Gas pressures at which crystal facets disappear

Setting and result

A free particle of a cubic metal stands in an ideal gas of pressure p at temperature T; k is Boltzmann's constant. The working case is a model of Ni in CO, with carbonyl formation and CO dissociation excluded, so that the particle keeps its metal atoms and its volume V. Its surface consists of {100} and {111} facets, labelled by the index i. Facet i has the free energy γ⁰ᵢ per area when clean and carries Nᵢ adsorption sites per area, each holding at most one intact molecule. The equilibrium shape minimises the total surface free energy at fixed V.

Both routes below give the surface free energy in the gas as

γᵢ(p) = γ⁰ᵢ − Nᵢ kT ln(1 + Kᵢp),   (1)

where the adsorption constant Kᵢ is an inverse pressure. Let both energies be positive and write r = γ₁₁₁/γ₁₀₀. Both facet families are present when

1/√3 < r < √3.   (2)

For r ≥ √3 the particle is a cube, and for r ≤ 1/√3 it is an octahedron. A facet family vanishes at the pressure p* that solves

c N₁₀₀ ln(1 + K₁₀₀p*) − N₁₁₁ ln(1 + K₁₁₁p*) = (cγ⁰₁₀₀ − γ⁰₁₁₁)/kT,   (3)

with c = √3 for the loss of {111} and c = 1/√3 for the loss of {100}.

Route 1: Gibbs adsorption equation and Wulff construction

Step 1. Coverage. Let θᵢ be the occupied fraction of the sites on facet i. Per site, molecules adsorb at the rate αᵢp(1 − θᵢ) and desorb at the rate βᵢθᵢ, with constant αᵢ and βᵢ. Equal rates give the Langmuir isotherm

θᵢ = Kᵢp/(1 + Kᵢp),   Kᵢ = αᵢ/βᵢ.   (4)

Step 2. Surface free energy. Place the dividing surface where the excess of metal is zero, and take the excess of gas molecules per area to be Nᵢθᵢ. At constant temperature and strain the Gibbs adsorption equation reads dγᵢ = −Nᵢθᵢ dμ, where μ is the chemical potential of the gas. For an ideal gas dμ = kT dp/p, so

dγᵢ/dp = −Nᵢ kT Kᵢ/(1 + Kᵢp).

Integration from the clean surface at p = 0 gives (1).

Step 3. Shape. By Wulff's theorem, the body of least surface free energy at fixed volume is bounded by planes whose distances from the centre are hᵢ = λγᵢ, with one common factor λ. With the coordinate axes along the cube axes, this body is the intersection of

the cube |x|, |y|, |z| ≤ h₁₀₀

and the octahedron |x| + |y| + |z| ≤ √3 h₁₁₁.

Step 4. Survival of {111}. The centre of an octahedron face has x = y = z = h₁₁₁/√3. If h₁₁₁/√3 < h₁₀₀, this point lies strictly inside the cube, and a patch of the face around it belongs to the surface. Otherwise every point of the cube obeys |x| + |y| + |z| ≤ 3h₁₀₀ ≤ √3 h₁₁₁, and the intersection is the whole cube. Since h₁₁₁/h₁₀₀ = r, the {111} facets are present for r < √3 and absent for r ≥ √3.

Step 5. Survival of {100}. The centre of a cube face is (h₁₀₀, 0, 0). It lies strictly inside the octahedron if h₁₀₀ < √3 h₁₁₁. Otherwise all six vertices of the octahedron lie in the cube, and the intersection is the whole octahedron. The {100} facets are therefore present for r > 1/√3 and absent for r ≤ 1/√3. Together with step 4 this proves (2).

Step 6. Pressure. At either limit γ₁₁₁ = cγ₁₀₀. Inserting (1) on both sides and dividing by kT gives (3).

Route 2: partition function and direct minimisation

Step 1. Counting states. Facets of total area Aᵢ have Mᵢ = NᵢAᵢ independent sites. An adsorbed molecule has the partition function qᵢ, which includes its binding energy and uses the same energy zero as the gas. There are Mᵢ!/[n!(Mᵢ − n)!] ways to place n molecules, so the binomial theorem gives the grand partition function

Ξᵢ = Σₙ Mᵢ!/[n!(Mᵢ − n)!] [qᵢ exp(μ/kT)]ⁿ = [1 + qᵢ exp(μ/kT)]^Mᵢ.

For the ideal gas μ = μ° + kT ln(p/p°), with a reference pressure p°. Hence qᵢ exp(μ/kT) = Kᵢp, where now Kᵢ = qᵢ exp(μ°/kT)/p°.

At fixed V, T and μ, the part of the grand potential that depends on shape is

Ω = Σᵢ (γ⁰ᵢAᵢ − kT ln Ξᵢ) = Σᵢ Aᵢ [γ⁰ᵢ − Nᵢ kT ln(1 + Kᵢp)].

The coefficient of Aᵢ is the γᵢ of (1).

Step 2. Trial shapes. Take a cube of edge 2h and cut it with the planes |x| + |y| + |z| = sh. As s runs from 1 to 3, the body changes from an octahedron to a cube. Write V = h³v(s) and Aᵢ = h²aᵢ(s).

For 2 ≤ s ≤ 3 the cube loses eight separate corner tetrahedra with legs t = (3 − s)h. Each has the volume t³/6, takes the area t²/2 from each of three cube faces, and exposes a triangle of area √3 t²/2. Thus

v = 8 − (4/3)(3 − s)³,
a₁₀₀ = 24 − 12(3 − s)²,
a₁₁₁ = 4√3 (3 − s)².

For 1 ≤ s ≤ 2, start from the octahedron, of volume (4/3)(sh)³ and area 4√3 (sh)². It loses six separate pyramids of height u = (s − 1)h. Each has the volume 2u³/3, removes the {111} area 2√3 u², and exposes a square of area 2u². Thus

v = (4/3)s³ − 4(s − 1)³,
a₁₀₀ = 12(s − 1)²,
a₁₁₁ = 4√3 [s² − 3(s − 1)²].

The two sets agree at s = 2, the cuboctahedron.

Step 3. Minimisation. Eliminating h = (V/v)^(1/3) gives

Ω = γ₁₀₀ V^(2/3) f(s),   f = (a₁₀₀ + r a₁₁₁)/v^(2/3).

Since γ₁₀₀ > 0, we need the minimum of f. With a prime for d/ds,

v^(5/3) f′ = v(a₁₀₀′ + r a₁₁₁′) − (2/3)v′(a₁₀₀ + r a₁₁₁).

Insert the polynomials and collect the terms without r and with r. For 1 ≤ s ≤ 2 they are 32s²(s − 1) and −32√3 r s(s − 1). For 2 ≤ s ≤ 3 they are 64s(3 − s) and −64√3 r(3 − s). Both cases have the form

v^(5/3) f′ = w(s)(s − √3 r),   (5)

with w = 32s(s − 1) in the first range and w = 64(3 − s) in the second.

Step 4. The three cases. The factor w is positive for 1 < s < 3, so f′ has the sign of s − √3 r there.

If 1 < √3 r < 3, f falls until s = √3 r and then rises. Both areas are positive at this minimum, which is statement (2).

If √3 r ≥ 3, f falls over the whole interval. The minimum is the cube, s = 3, with a₁₁₁ = 0.

If √3 r ≤ 1, f rises over the whole interval. The minimum is the octahedron, s = 1, with a₁₀₀ = 0.

Step 5. Pressure. The minimum reaches an end of the interval when √3 γ₁₁₁ = 3γ₁₀₀ or √3 γ₁₁₁ = γ₁₀₀. With the coefficients γᵢ from step 1, these two conditions are (3) for c = √3 and c = 1/√3.

What each route assumes

Both routes assume an ideal gas, molecular adsorption on one kind of site per facet, and positive γ₁₀₀ and γ₁₁₁. The metal is unstrained and unsupported, and its atoms move freely enough for the shape to reach equilibrium. Other orientations are excluded, edges and corners carry no energy, and γ⁰ᵢ, Nᵢ and Kᵢ do not depend on facet size or coverage. Under these premises V does not appear in (3), so p* is independent of particle size.

Route 1 assumes the two rate laws behind (4) and takes the Gibbs adsorption equation and Wulff's theorem as known. It needs no partition function, and it obtains the symmetry of the particle from the theorem. Its steps 3 to 5 use no property of the isotherm, so (2) holds for any adsorption law that leaves both energies positive.

Route 2 assumes independent sites with a fixed qᵢ. It needs neither rate laws nor the two theorems, but it imposes cubic symmetry on the trial shapes and finds the minimum within that family. The Wulff body of route 1 belongs to the family, with s = √3 r between the limits, so the restriction loses nothing. The mean occupancy from Ξᵢ is Kᵢp/(1 + Kᵢp), which equals (4); the two definitions of Kᵢ therefore describe the same constant.

Solving for the pressure

By (1), γᵢ reaches zero at

pᵢ = [exp(γ⁰ᵢ/(Nᵢ kT)) − 1]/Kᵢ.

A root of (3) is admissible if it lies below both p₁₀₀ and p₁₁₁. Suppose the clean ratio r₀ = γ⁰₁₁₁/γ⁰₁₀₀ satisfies (2). If p₁₀₀ < p₁₁₁, r grows without bound as p approaches p₁₀₀, so {111} vanishes at an admissible pressure. If p₁₁₁ < p₁₀₀, r tends to zero as p approaches p₁₁₁, so {100} vanishes at an admissible pressure.

Differentiating r with (1) and (4) gives

dr/d(ln p) = kT (r N₁₀₀θ₁₀₀ − N₁₁₁θ₁₁₁)/γ₁₀₀.   (6)

If K₁₀₀ > K₁₁₁ and r₀N₁₀₀ > N₁₁₁, then θ₁₀₀ > θ₁₁₁ and the bracket is positive for all r ≥ r₀, so r rises throughout the admissible range. If both inequalities are reversed, r falls throughout. In either case one limit of (2) is crossed, and it is crossed once.

For a closed form, write ln(1 + Kp) = ln(Kp°) + ln(p/p°) + ln(1 + 1/(Kp)) in (3). Provided D = cN₁₀₀ − N₁₁₁ is not zero, p* = pₛ exp(δ), where

ln(pₛ/p°) = [(cγ⁰₁₀₀ − γ⁰₁₁₁)/kT − cN₁₀₀ ln(K₁₀₀p°) + N₁₁₁ ln(K₁₁₁p°)]/D,   (7)

δ = [N₁₁₁ ln(1 + 1/(K₁₁₁p*)) − cN₁₀₀ ln(1 + 1/(K₁₀₀p*))]/D.

The correction δ tends to zero as both Kᵢp* grow, so pₛ is the vanishing pressure in the limit of saturated facets.

Model of Ni in CO at 450 K

All surface parameters here are assumed, so the results belong to the model and not to real nickel. Take γ⁰₁₀₀ = 2.2 J/m² and γ⁰₁₁₁ = 2.0 J/m². Then r₀ = 0.909, and the clean particle is a truncated octahedron with 27.7 % of its area in {100} facets.

Case A: CO favours {100}. Assume N₁₀₀ = 15 nm⁻², K₁₀₀ = 1000 Pa⁻¹, N₁₁₁ = 10 nm⁻² and K₁₁₁ = 10 Pa⁻¹. By (6), r rises with pressure. Solving (3) with c = √3 shows that {111} vanishes at p* = 4650 Pa, where γ₁₀₀ = 0.769 J/m² and γ₁₁₁ = 1.33 J/m². Equation (7) gives pₛ = 4650 Pa, with δ = 1.3 × 10⁻⁵. The model particle is a cube from p* up to the end of the admissible range, p₁₀₀ = 1.79 × 10⁷ Pa.

Case B: CO favours {111}. Exchange the assumed Nᵢ and Kᵢ between the two facets and keep the clean energies. Now r falls with pressure. Solving (3) with c = 1/√3 shows that {100} vanishes at p* = 19.0 Pa, where γ₁₀₀ = 1.87 J/m² and γ₁₁₁ = 1.08 J/m². Equation (7) gives pₛ = 19.0 Pa, with δ = 0.0032. The model particle is an octahedron from p* up to the end of the admissible range, p₁₁₁ = 2.09 × 10⁶ Pa.

The ratio r = γ₁₁₁/γ₁₀₀ from (1) is plotted against the CO pressure for both cases at 450 K; both facet families are present between the two horizontal lines, the limits of (2). Starting from the clean value r₀ = 0.909, the curve of case A rises through √3 at p* = 4650 Pa, where the particle becomes a cube. The curve of case B falls through 1/√3 at p* = 19.0 Pa, where it becomes an octahedron.

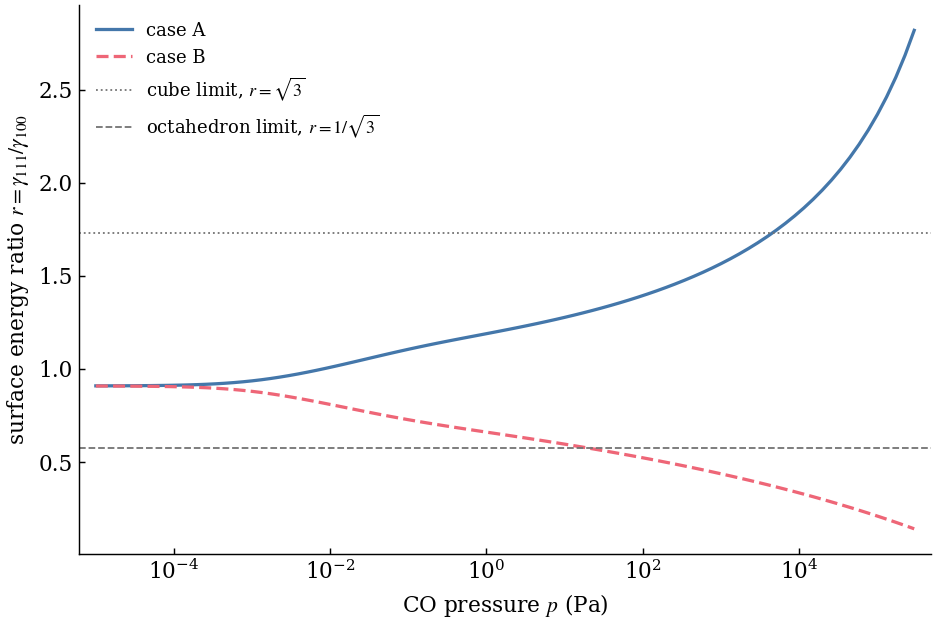

